# Non-magnetic impurities in an s-wave superconductor: renormalised frequency, gap and superfluid density

Non-magnetic impurities multiply the Matsubara frequency and the gap in the Green function of an s-wave superconductor by one common factor. This factor cancels from the gap equation, but one power of it survives in the current response. The superfluid density therefore falls as the mean free path shortens, while the gap and the transition temperature stay fixed. This page derives these statements, obtains the superfluid density at any ratio of the mean free path $l$ to the coherence length, provided $k_Fl\gg1$ with $k_F$ the Fermi wave number, and evaluates it for a model alloy.

## 1. Premises and conventions

We use SI units. The electron has charge $-e$ with $e>0$.

**P1. Band.** The electrons occupy an isotropic parabolic band in three dimensions, with mass $m$, density $n=k_F^3/3\pi^2$ and Fermi velocity $v_F=\hbar k_F/m$. The band energy $\epsilon$ is measured from the Fermi energy $E_F$, and $\mathbf v=\hbar\mathbf k/m$. All other energies in the problem are small compared with $E_F$, so we replace the density of states per spin by its Fermi-level value $N_0=mk_F/2\pi^2\hbar^2$. Then

$$
\int_{\mathbf k}\equiv\int\frac{d^3k}{(2\pi)^3}\;\to\;N_0\int_{-\infty}^{\infty}d\epsilon\int\frac{d\Omega}{4\pi},
\qquad n=\frac23N_0mv_F^2 . \tag{1}
$$

The limits of the $\epsilon$ integral are taken symmetrically.

**P2. Pairing.** A contact attraction of strength $g>0$ acts at Matsubara frequencies below a cutoff energy $\omega_c$. It is treated in BCS mean-field theory, with a spin-singlet order parameter $\Delta$ that is real and uniform. The coupling is weak, $\omega_c\gg\Delta,\,k_BT$, and frequency sums that converge without the cutoff are extended to infinity.

**P3. Impurities.** Static, non-magnetic point scatterers with potential $u\,\delta(\mathbf r-\mathbf r_i)$ sit at independent random positions with density $n_i$. They are averaged in the self-consistent Born approximation. They leave $n$, $m$, $g$ and $\omega_c$ unchanged.

**P4. Field.** The vector potential $\mathbf A$ is static and transverse, $\nabla\cdot\mathbf A=0$, and couples to the orbital motion. We work to first order in $\mathbf A$ and in the limit of long wavelength.

Matsubara frequencies are written as energies, $\omega=(2j+1)\pi k_BT$ with integer $j$. The symbol $\sum_\omega$ runs over **both signs** of $\omega$. We abbreviate

$$
E=\sqrt{\omega^2+\Delta^2}.
$$

The gap at $T=0$ is $\Delta_0$, and the coherence length is defined as $\xi_0=\hbar v_F/\pi\Delta_0$.

## 2. The Green function without impurities

Introduce the Nambu spinor $\Psi_{\mathbf k}=(c_{\mathbf k\uparrow},\,c^\dagger_{-\mathbf k\downarrow})^T$ and the Pauli matrices $\rho_1,\rho_2,\rho_3$ acting on its two components. The unit matrix is not written. Up to a constant, the mean-field Hamiltonian is $\sum_{\mathbf k}\Psi^\dagger_{\mathbf k}(\epsilon\rho_3+\Delta\rho_1)\Psi_{\mathbf k}$, so the Green function $G_0$ of the pure metal obeys

$$
G_0^{-1}=i\omega-\epsilon\rho_3-\Delta\rho_1 . \tag{2}
$$

With this sign convention, the thermal average of a bilinear $\Psi^\dagger M\Psi$ is $k_BT\sum_\omega\mathrm{Tr}(MG)$, where $G$ is the Green function of the system considered. The order parameter is $\Delta=-g\int_{\mathbf k}\langle c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}\rangle$. For real $\Delta$ the pair amplitude is half the average of $\Psi^\dagger\rho_1\Psi$, which gives the self-consistency condition

$$
\Delta=-\frac g2\,k_BT\sum_{|\omega|<\omega_c}\int_{\mathbf k}\mathrm{Tr}(\rho_1G). \tag{3}
$$

## 3. Averaging over the impurities

### The self-energy

A non-magnetic potential $V(\mathbf r)$ acts equally on both spins. The second component of $\Psi$ is a creation operator, and reordering it changes the sign of its term. The potential therefore enters the Nambu Hamiltonian as $V\rho_3$.

The mean potential $n_iu$ shifts the chemical potential and is absorbed into it. For independent positions, the fluctuation $\delta V$ about the mean has the correlator $\overline{\delta V(\mathbf r)\,\delta V(\mathbf r')}=n_iu^2\delta(\mathbf r-\mathbf r')$. The golden rule then gives the normal-state scattering time $\tau$, from which we define an energy $\Gamma$ and the mean free path $l$:

$$
\frac{\hbar}{\tau}=2\pi n_iN_0u^2,\qquad \Gamma=\frac{\hbar}{2\tau}=\pi n_iN_0u^2,\qquad l=v_F\tau . \tag{4}
$$

In the self-consistent Born approximation the self-energy contains two scattering events joined by the averaged Green function $G$:

$$
G^{-1}=G_0^{-1}-\Sigma,\qquad \Sigma=n_iu^2\,\rho_3\left(\int_{\mathbf k}G\right)\rho_3 . \tag{5}
$$

Because the scatterers are points, $\Sigma$ depends on $\omega$ and not on $\mathbf k$.

### Solving the Dyson equation

We try a solution of the same form as Eq. (2), with real functions $\tilde\omega$ and $\tilde\Delta$ of $\omega$ in place of $\omega$ and $\Delta$. The matrices $\rho_1$ and $\rho_3$ anticommute and square to one, so $(\epsilon\rho_3+\tilde\Delta\rho_1)^2=\epsilon^2+\tilde\Delta^2$. The inverse is then

$$
G=\left(i\tilde\omega-\epsilon\rho_3-\tilde\Delta\rho_1\right)^{-1}
=-\frac{i\tilde\omega+\epsilon\rho_3+\tilde\Delta\rho_1}{\epsilon^2+\tilde E^2},
\qquad \tilde E=\sqrt{\tilde\omega^2+\tilde\Delta^2}. \tag{6}
$$

In the integral over $\epsilon$ the $\rho_3$ term is odd and drops out. The other two terms need $\int d\epsilon/(\epsilon^2+\tilde E^2)=\pi/\tilde E$, so that

$$
\int_{\mathbf k}G=-\pi N_0\,\frac{i\tilde\omega+\tilde\Delta\rho_1}{\tilde E}. \tag{7}
$$

Insert this in Eq. (5). Since $\rho_3\rho_1\rho_3=-\rho_1$, the two impurity vertices reverse the sign of the gap term and leave the frequency term alone:

$$
\Sigma=-\Gamma\,\frac{i\tilde\omega-\tilde\Delta\rho_1}{\tilde E}. \tag{8}
$$

No new matrix has appeared, so the trial form is consistent. Comparing the coefficients of the unit matrix and of $\rho_1$ in $G^{-1}=G_0^{-1}-\Sigma$ gives

$$
\tilde\omega=\omega+\Gamma\frac{\tilde\omega}{\tilde E},\qquad
\tilde\Delta=\Delta+\Gamma\frac{\tilde\Delta}{\tilde E}. \tag{9}
$$

These equations read $\tilde\omega\,(1-\Gamma/\tilde E)=\omega$ and $\tilde\Delta\,(1-\Gamma/\tilde E)=\Delta$, with the same bracket in both. The bracket cannot vanish, because $\omega\neq0$. Hence $\tilde\omega=\eta\omega$ and $\tilde\Delta=\eta\Delta$ with one common factor $\eta$.

We take the branch that joins $\eta=1$ at $\Gamma=0$, on which $\eta$ is positive. Then $\tilde E=\eta E$, and the first of Eqs. (9) becomes $\eta=1+\Gamma/E$. This is the first result:

$$
\boxed{\;\frac{\tilde\omega}{\omega}=\frac{\tilde\Delta}{\Delta}=1+\frac{\hbar}{2\tau\sqrt{\omega^2+\Delta^2}}\;},
\qquad \tilde E=E+\Gamma . \tag{10}
$$

For $\Delta=0$ it reduces to $\tilde\omega=\omega+\Gamma\,\mathrm{sgn}\,\omega$. Continued to real energies, the normal-state electron propagator then has a pole at $\epsilon-i\Gamma$. The probability of remaining in a momentum state decays as $e^{-2\Gamma t/\hbar}=e^{-t/\tau}$, in agreement with Eq. (4).

## 4. The gap and the transition temperature

The momentum-integrated Green function, Eq. (7), depends on the ratios $\tilde\omega/\tilde E$ and $\tilde\Delta/\tilde E$. The factor $\eta$ cancels from both:

$$
\int_{\mathbf k}G=-\pi N_0\,\frac{i\omega+\Delta\rho_1}{E}. \tag{11}
$$

Substituting in Eq. (3), with $\mathrm{Tr}\,\rho_1^2=2$, and dividing by a non-zero $\Delta$ gives

$$
\frac1{gN_0}=\pi k_BT\sum_{|\omega|<\omega_c}\frac1{\sqrt{\omega^2+\Delta^2}} . \tag{12}
$$

The scattering time has dropped out. Under P1 to P3, $\Delta(T)$ and $T_c$ are thus those of the pure metal, which is Anderson's theorem. The order parameter is $\Delta$, while $\tilde\Delta$ is a frequency-dependent coefficient in the averaged propagator.

We shall need $\Delta(T)$ in terms of $T_c$. At $T=0$ the sum becomes an integral, $\pi k_BT\sum_\omega\to\frac12\int d\omega$, and the right side of Eq. (12) is $\operatorname{arsinh}(\omega_c/\Delta_0)\to\ln(2\omega_c/\Delta_0)$. For $\Delta\to0$ it is a harmonic sum of $M\simeq\omega_c/2\pi k_BT$ terms. For large $M$,

$$
2\pi k_BT\sum_{0<\omega<\omega_c}\frac1\omega=\sum_{j=0}^{M-1}\frac1{j+\frac12}\;\to\;\ln\!\left(4e^{\gamma}M\right)=\ln\frac{2e^{\gamma}\omega_c}{\pi k_BT},
$$

where $\gamma$ is Euler's constant and $e^\gamma$ its exponential. At $T=T_c$ this logarithm equals $1/gN_0$. Equating it with the zero-temperature logarithm gives

$$
\Delta_0=\pi e^{-\gamma}k_BT_c . \tag{13}
$$

At a temperature $T<T_c$ the harmonic sum equals $1/gN_0+\ln(T_c/T)$. Subtracting Eq. (12) from it removes both $g$ and the cutoff:

$$
\ln\frac{T_c}{T}=2\pi k_BT\sum_{\omega>0}\left(\frac1\omega-\frac1{\sqrt{\omega^2+\Delta^2}}\right). \tag{14}
$$

## 5. The current response

### Coupling to the vector potential

The field replaces $\hbar\mathbf k$ by $\hbar\mathbf k+e\mathbf A$, which adds $e\,\mathbf v\cdot\mathbf A$ to the band energy at first order. For the second Nambu component there are two sign changes, one from the reversed momentum and one from the reordering of operators. The perturbation is therefore $e\,\mathbf v\cdot\mathbf A$ times the unit matrix.

The velocity operator is $\mathbf v+e\mathbf A/m$. The current density accordingly has a diamagnetic and a paramagnetic part:

$$
\mathbf J=-\frac{ne^2}{m}\mathbf A-e\int_{\mathbf k}\mathbf v\;k_BT\sum_\omega\mathrm{Tr}\,\delta G . \tag{15}
$$

Here $\delta G$ is the first-order change of the averaged Green function. The frequency sum is done first, because it produces the occupation of each momentum state.

Varying the Dyson equation, and allowing the self-energy and the order parameter to respond, gives

$$
\delta G=G\left(e\,\mathbf v\cdot\mathbf A+\delta\Sigma+\delta\Delta\,\rho_1\right)G . \tag{16}
$$

By Eqs. (5) and (3), $\delta\Sigma$ and $\delta\Delta$ are determined by $\int_{\mathbf k}\delta G$. The source term in these linear equations is $\int_{\mathbf k}(\mathbf v\cdot\mathbf A)\,G^2$. It vanishes, since $G$ does not depend on the direction of $\mathbf k$ and $\mathbf v\cdot\mathbf A$ averages to zero over directions.

The source also vanishes at a finite wave vector $\mathbf q$ perpendicular to $\mathbf A$. Reversing the component of $\mathbf k$ along $\mathbf A$ changes the sign of $\mathbf v\cdot\mathbf A$ and leaves both propagators unchanged. A transverse field therefore drives neither the self-energy nor the amplitude or phase of the order parameter. We have $\delta\Sigma=0$ and $\delta\Delta=0$: there is no vertex correction, and $\delta G=e(\mathbf v\cdot\mathbf A)\,G^2$.

### Definition of the superfluid density

The superfluid density $n_s$ is defined by the London relation

$$
\mathbf J=-\frac{n_se^2}{m}\mathbf A . \tag{17}
$$

In Eq. (15), the angular average of $\mathbf v\,(\mathbf v\cdot\mathbf A)$ is $v_F^2\mathbf A/3$, and Eq. (1) gives $N_0v_F^2/3=n/2m$. The square of Eq. (6) has the trace $2(\epsilon^2+\tilde\Delta^2-\tilde\omega^2)/(\epsilon^2+\tilde E^2)^2$, because the Pauli matrices are traceless. Together these give

$$
\frac{n_s}{n}=1+\int d\epsilon\;k_BT\sum_\omega F,\qquad
F=\frac12\mathrm{Tr}\,G^2=\frac{\epsilon^2+\tilde\Delta^2-\tilde\omega^2}{\left(\epsilon^2+\tilde E^2\right)^2}. \tag{18}
$$

### Subtracting the normal state

At large $\epsilon$ and $\omega$, the function $F$ falls off as the inverse square of the distance from the origin of the $(\epsilon,\omega)$ plane. The combined sum and integral is therefore not absolutely convergent, and their order cannot be exchanged as they stand. We remove the slowly decaying part by subtracting the same expression for the normal state at the same density.

For $\Delta=0$, a uniform $\mathbf A$ enters the electron propagator and the velocity through the combination $\mathbf k+e\mathbf A/\hbar$. The self-energy is an integral over all $\mathbf k$ and is unchanged by this shift. After shifting the integration variable, the current is the integral of an odd velocity times an even occupation, which is zero. Hence

$$
0=1+\int d\epsilon\;k_BT\sum_\omega F_N ,
$$

where $F_N$ is $F$ with $\tilde\Delta=0$ and $\tilde\omega=\omega+\Gamma\,\mathrm{sgn}\,\omega$.

The difference $F-F_N$ is bounded at large distance by a constant times $(\epsilon^2+\omega^2)^{-2}$. It converges absolutely, so we may now integrate over $\epsilon$ first:

$$
\frac{n_s}{n}=k_BT\sum_\omega\int d\epsilon\,\left(F-F_N\right). \tag{19}
$$

### The result

The two integrals needed are

$$
\int\frac{\epsilon^2\,d\epsilon}{(\epsilon^2+\tilde E^2)^2}=\frac{\pi}{2\tilde E},\qquad
\int\frac{d\epsilon}{(\epsilon^2+\tilde E^2)^2}=\frac{\pi}{2\tilde E^3}.
$$

With $\tilde E^2=\tilde\omega^2+\tilde\Delta^2$ they combine to

$$
\int d\epsilon\,F=\frac{\pi}{2\tilde E^3}\left(\tilde E^2+\tilde\Delta^2-\tilde\omega^2\right)=\frac{\pi\tilde\Delta^2}{\tilde E^3}. \tag{20}
$$

Setting $\tilde\Delta=0$ shows that the integral of $F_N$ is zero at every frequency. In Eq. (20) the numerator carries $\eta^2$ and the denominator $\eta^3$, so one power of $\eta$ remains:

$$
\frac{\tilde\Delta^2}{\tilde E^3}=\frac{\Delta^2}{\eta E^3}=\frac{\Delta^2}{E^2(E+\Gamma)} .
$$

Equation (19) then gives the superfluid density at any mean free path allowed by P1, that is, for $\Gamma/E_F=1/(k_Fl)\ll1$:

$$
\boxed{\;\frac{n_s}{n}=\pi k_BT\sum_\omega\frac{\Delta^2}{\left(\omega^2+\Delta^2\right)\left(\sqrt{\omega^2+\Delta^2}+\hbar/2\tau\right)}\;} \tag{21}
$$

The gap $\Delta(T)$ is the solution of Eq. (14). Every term is positive and decreases as $\Gamma$ grows, while $\Delta$ does not depend on $\Gamma$. At any fixed temperature below $T_c$, therefore, $n_s$ decreases monotonically as $l$ shortens.

## 6. Limits and closed forms

The first two limits use the partial-fraction expansion of the hyperbolic tangent, valid for any energy $W>0$:

$$
k_BT\sum_\omega\frac1{\omega^2+W^2}=\frac1{2W}\tanh\frac{W}{2k_BT}. \tag{22}
$$

### Clean limit

For $\Gamma=0$ we can evaluate Eq. (18) in its original order, without the subtraction. With the quasiparticle energy $W=\sqrt{\epsilon^2+\Delta^2}$,

$$
F=\frac{W^2-\omega^2}{(\omega^2+W^2)^2}=-\frac{\partial}{\partial W}\frac{W}{\omega^2+W^2}.
$$

By Eq. (22), $k_BT\sum_\omega F$ is minus the derivative of $\frac12\tanh(W/2k_BT)$ with respect to $W$. Equations (21) and (18) thus give two forms of the clean result:

$$
\left(\frac{n_s}{n}\right)_{\rm clean}=\pi k_BT\sum_\omega\frac{\Delta^2}{E^3}
=1-\int_{-\infty}^{\infty}\frac{d\epsilon}{4k_BT}\,\mathrm{sech}^2\frac{W}{2k_BT}. \tag{23}
$$

The last integral is the contribution of thermally excited quasiparticles. It vanishes as $T\to0$, where $n_s=n$, and equals one at $\Delta=0$, where $n_s=0$.

### Dirty limit

Write $1/(E+\Gamma)$ as $1/\Gamma$ times $\Gamma/(E+\Gamma)$. The second factor lies below one and tends to one at each frequency as $\Gamma\to\infty$. Since $\sum_\omega E^{-2}$ converges, the limit may be taken term by term. For $\Gamma\gg\Delta_0$, Eq. (22) with $W=\Delta$ gives

$$
\left(\frac{n_s}{n}\right)_{\rm dirty}=\frac{\pi\Delta^2}{\Gamma}\,k_BT\sum_\omega\frac1{E^2}
=\frac{\pi\tau\Delta}{\hbar}\tanh\frac{\Delta}{2k_BT}
\;\xrightarrow{\,T\to0\,}\;\frac{\pi\tau\Delta_0}{\hbar}=\frac{l}{\xi_0}. \tag{24}
$$

Because $E+\Gamma$ exceeds both $E$ and $\Gamma$, the clean expression (23) and the dirty expression (24) are each an upper bound on Eq. (21).

### Zero temperature, any $l/\xi_0$

At $T=0$ the sum in Eq. (21) becomes an integral over positive $\omega$. Substitute $\omega=\Delta_0\sinh\theta$, so that $E=\Delta_0\cosh\theta$:

$$
\frac{n_s(0)}{n}=\int_0^\infty\frac{d\theta}{\cosh\theta\,(\cosh\theta+a)},\qquad
a=\frac{\Gamma}{\Delta_0}=\frac{\pi\xi_0}{2l}. \tag{25}
$$

The integrand splits into $a^{-1}\left[1/\cosh\theta-1/(\cosh\theta+a)\right]$. The first term in the bracket integrates to $\pi/2$. For the second, the substitution $t=\tanh(\theta/2)$ gives

$$
I(a)=\int_0^\infty\frac{d\theta}{\cosh\theta+a}=\int_0^1\frac{2\,dt}{(1+a)+(1-a)t^2}.
$$

This is an inverse tangent for $a<1$ and an inverse hyperbolic tangent for $a>1$. The half-angle formulas bring the result to the form

$$
\frac{n_s(0)}{n}=\frac1a\left[\frac\pi2-I(a)\right],\qquad
I(a)=\begin{cases}\dfrac{\arccos a}{\sqrt{1-a^2}}, & a<1,\\ 1, & a=1,\\ \dfrac{\operatorname{arcosh}a}{\sqrt{a^2-1}}, & a>1.\end{cases} \tag{26}
$$

The zero-temperature superfluid fraction is thus a function of the single ratio $l/\xi_0$.

The figure compares the full result at $T=0$, Eq. (26), with the smaller of its two upper bounds, the dirty limit $l/\xi_0$ and the clean limit 1, on logarithmic axes. The full curve approaches the first for $l\ll\xi_0$ and the second for $l\gg\xi_0$, and passes smoothly from one to the other. It falls furthest below them at $l=\xi_0$, where the two limits meet and $n_s(0)/n$ is only 0.462.

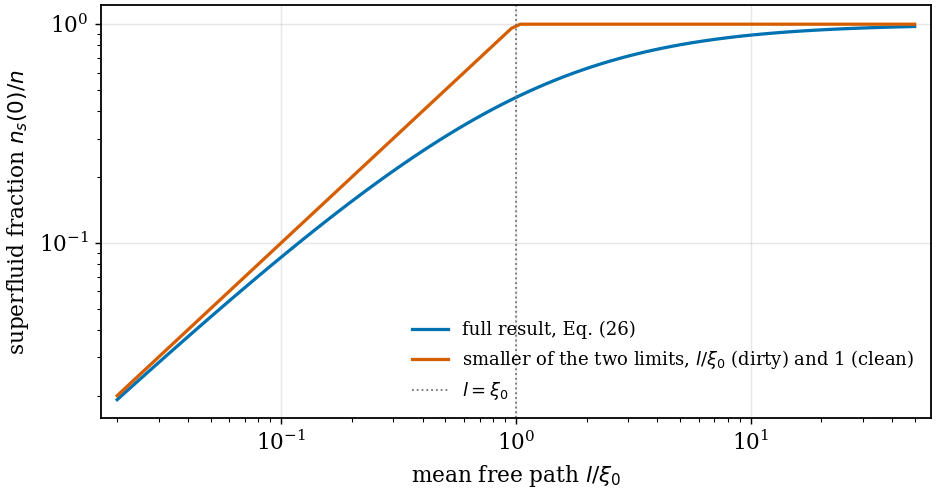

For small $a$, $I=\pi/2-a+\pi a^2/4+O(a^3)$. For large $a$, $I\simeq\ln(2a)/a$. These expansions give the leading corrections to the two limits:

$$
\frac{n_s(0)}{n}\simeq\begin{cases}1-\dfrac{\pi^2}{8}\dfrac{\xi_0}{l}, & l\gg\xi_0,\\ \dfrac{l}{\xi_0}\left[1-\dfrac{4}{\pi^2}\dfrac{l}{\xi_0}\ln\dfrac{\pi\xi_0}{l}\right], & l\ll\xi_0.\end{cases} \tag{27}
$$

### Near the transition temperature

To lowest order in $\Delta$ we may set $E=|\omega|$ and $T=T_c$ in Eq. (21). Combining positive and negative frequencies gives

$$
\frac{n_s}{n}=\frac{2\Delta^2}{(\pi k_BT_c)^2}\sum_{j=0}^\infty\frac1{(2j+1)^2(2j+1+b)},\qquad
b=\frac{\Gamma}{\pi k_BT_c}=e^{-\gamma}a . \tag{28}
$$

At $b=0$ the sum is $7\zeta(3)/8$, with $\zeta$ the Riemann zeta function, and $n_s/n=7\zeta(3)\Delta^2/(2\pi k_BT_c)^2$. For $b\gg1$ the sum tends to $\pi^2/8b$, and $n_s/n=\pi\tau\Delta^2/2\hbar k_BT_c$. The latter is also the small-$\Delta$ form of Eq. (24).

## 7. The London length

We express the long-wavelength response as a length $\lambda$:

$$
\frac1{\lambda^2}=\frac{\mu_0n_se^2}{m}=\frac1{\lambda_L^2}\frac{n_s}{n},\qquad
\lambda_L=\sqrt{\frac{m}{\mu_0ne^2}} . \tag{29}
$$

Point scatterers scatter isotropically, so the transport weight $1-\cos\vartheta$, with $\vartheta$ the scattering angle, averages to one. The transport time then equals $\tau$, and the normal-state Drude conductivity is $\sigma=ne^2\tau/m$. Inserting Eq. (24) in Eq. (29) gives, in the dirty limit,

$$
\boxed{\;\frac1{\lambda^2}=\frac{\pi\mu_0\sigma\Delta}{\hbar}\tanh\frac{\Delta}{2k_BT}\;} \tag{30}
$$

The band parameters enter this expression through $\sigma$ alone. At $T=0$ it is equivalent to $\lambda=\lambda_L\sqrt{\xi_0/l}$. Since Eq. (24) is an upper bound on $n_s$, Eq. (30) gives a lower bound on $\lambda$.

Where Eq. (17) holds point by point, its curl and Ampère's law give $\nabla^2\mathbf B=\mathbf B/\lambda^2$, and $\lambda$ is the penetration depth of the field. This requires the long-wavelength premise P4 to hold for a field that varies over the distance $\lambda$.

The scale for that premise follows from Eq. (6). The poles at $\epsilon=\pm i\tilde E$ lie at $k=k_F\pm i\tilde E/\hbar v_F$, so in real space $G$ decays as $e^{-\tilde Er/\hbar v_F}$. The response contains two propagators, and $\tilde E=E+\Gamma\geq\Delta+\Gamma$. Every frequency therefore contributes with a decay length of at most

$$
r_0=\frac{\hbar v_F}{2(\Delta+\Gamma)},\qquad
\frac1{r_0}=\frac{2}{\pi\xi_0}+\frac1l\quad\text{at }T=0 . \tag{31}
$$

The condition $\lambda\gg r_0$ is therefore sufficient for reading the length defined by Eq. (29) as a penetration depth. At $T=0$ the frequencies extend down to $\omega=0$, so $r_0$ is then the longest decay length itself.

## 8. Numerical illustration: a model Sn–In contact alloy

Consider a model of a superconducting tin–indium contact metal, in which the solute acts as the point scatterer of P3 and sets $l$. We assume the round parameters $n$ = 5 × 10²⁸ m⁻³, $m$ = 2 electron masses and $T_c$ = 4 K. All numbers below belong to this model and are not data for real Sn–In alloys.

The assumed parameters give $v_F$ = 6.60 × 10⁵ m/s and $E_F$ = 2.47 eV. Equation (13) gives $\Delta_0$ = 0.608 meV, so that $\xi_0$ = 227 nm, and Eq. (29) gives $\lambda_L$ = 33.6 nm.

We let $l/\xi_0$ run from 10 to 0.1. At the shortest mean free path, $\Gamma$ = 9.55 meV is below one hundredth of $E_F$, as P1 requires, and $k_Fl$ = 259.

The table uses Eq. (26) at $T=0$, and Eqs. (29) and (31) for the two lengths. For the column at $T=T_c/2$, Eq. (14) gives $\Delta/\Delta_0$ = 0.957, the same in every row, and this gap is inserted in Eq. (21).

| $l/\xi_0$ | $a$ | $n_s/n$ at $T=0$ | $n_s/n$ at $T_c/2$ | $\lambda(0)$ (nm) | $r_0(0)$ (nm) |
|---|---|---|---|---|---|
| 10 | 0.157 | 0.891 | 0.751 | 35.6 | 309 |
| 3 | 0.524 | 0.714 | 0.611 | 39.8 | 234 |
| 1 | 1.57 | 0.462 | 0.403 | 49.4 | 139 |
| 0.3 | 5.24 | 0.213 | 0.189 | 72.8 | 57.3 |
| 0.1 | 15.7 | 0.0860 | 0.0765 | 115 | 21.4 |

**Size of the effect.** From the first row to the last, $n_s(0)$ falls by a factor of 10.4 and $\lambda(0)$ grows by a factor of 3.22, at unchanged $\Delta_0$ and $T_c$. At $l=\xi_0$ the superfluid fraction is already below one half.

**Temperature dependence.** The ratio $n_s(T_c/2)/n_s(0)$ is 0.843 in the first row and 0.890 in the last. Both lie between the clean value 0.834 from Eq. (23) and the dirty value 0.894 from Eq. (24).

**Meaning of the length.** In the first three rows $\lambda(0)<r_0$, so there $\lambda$ measures the long-wavelength response and the condition $\lambda\gg r_0$ of Section 7 is not met. In the last two rows $\lambda(0)$ exceeds $r_0$, by factors of 1.3 and 5.4.

**Approach to the dirty limit.** In the last row the conductivity is $\sigma$ = 2.43 × 10⁷ S/m. Equation (30) then gives $\lambda(0)$ = 106 nm, below the full value of 115 nm, as the bound of Section 7 requires. Correspondingly, the dirty-limit fraction $l/\xi_0$ exceeds the full $n_s(0)/n$ by 16 %. Including the logarithmic correction of Eq. (27) gives $n_s(0)/n$ = 0.08603, against 0.08600 from the closed form (26).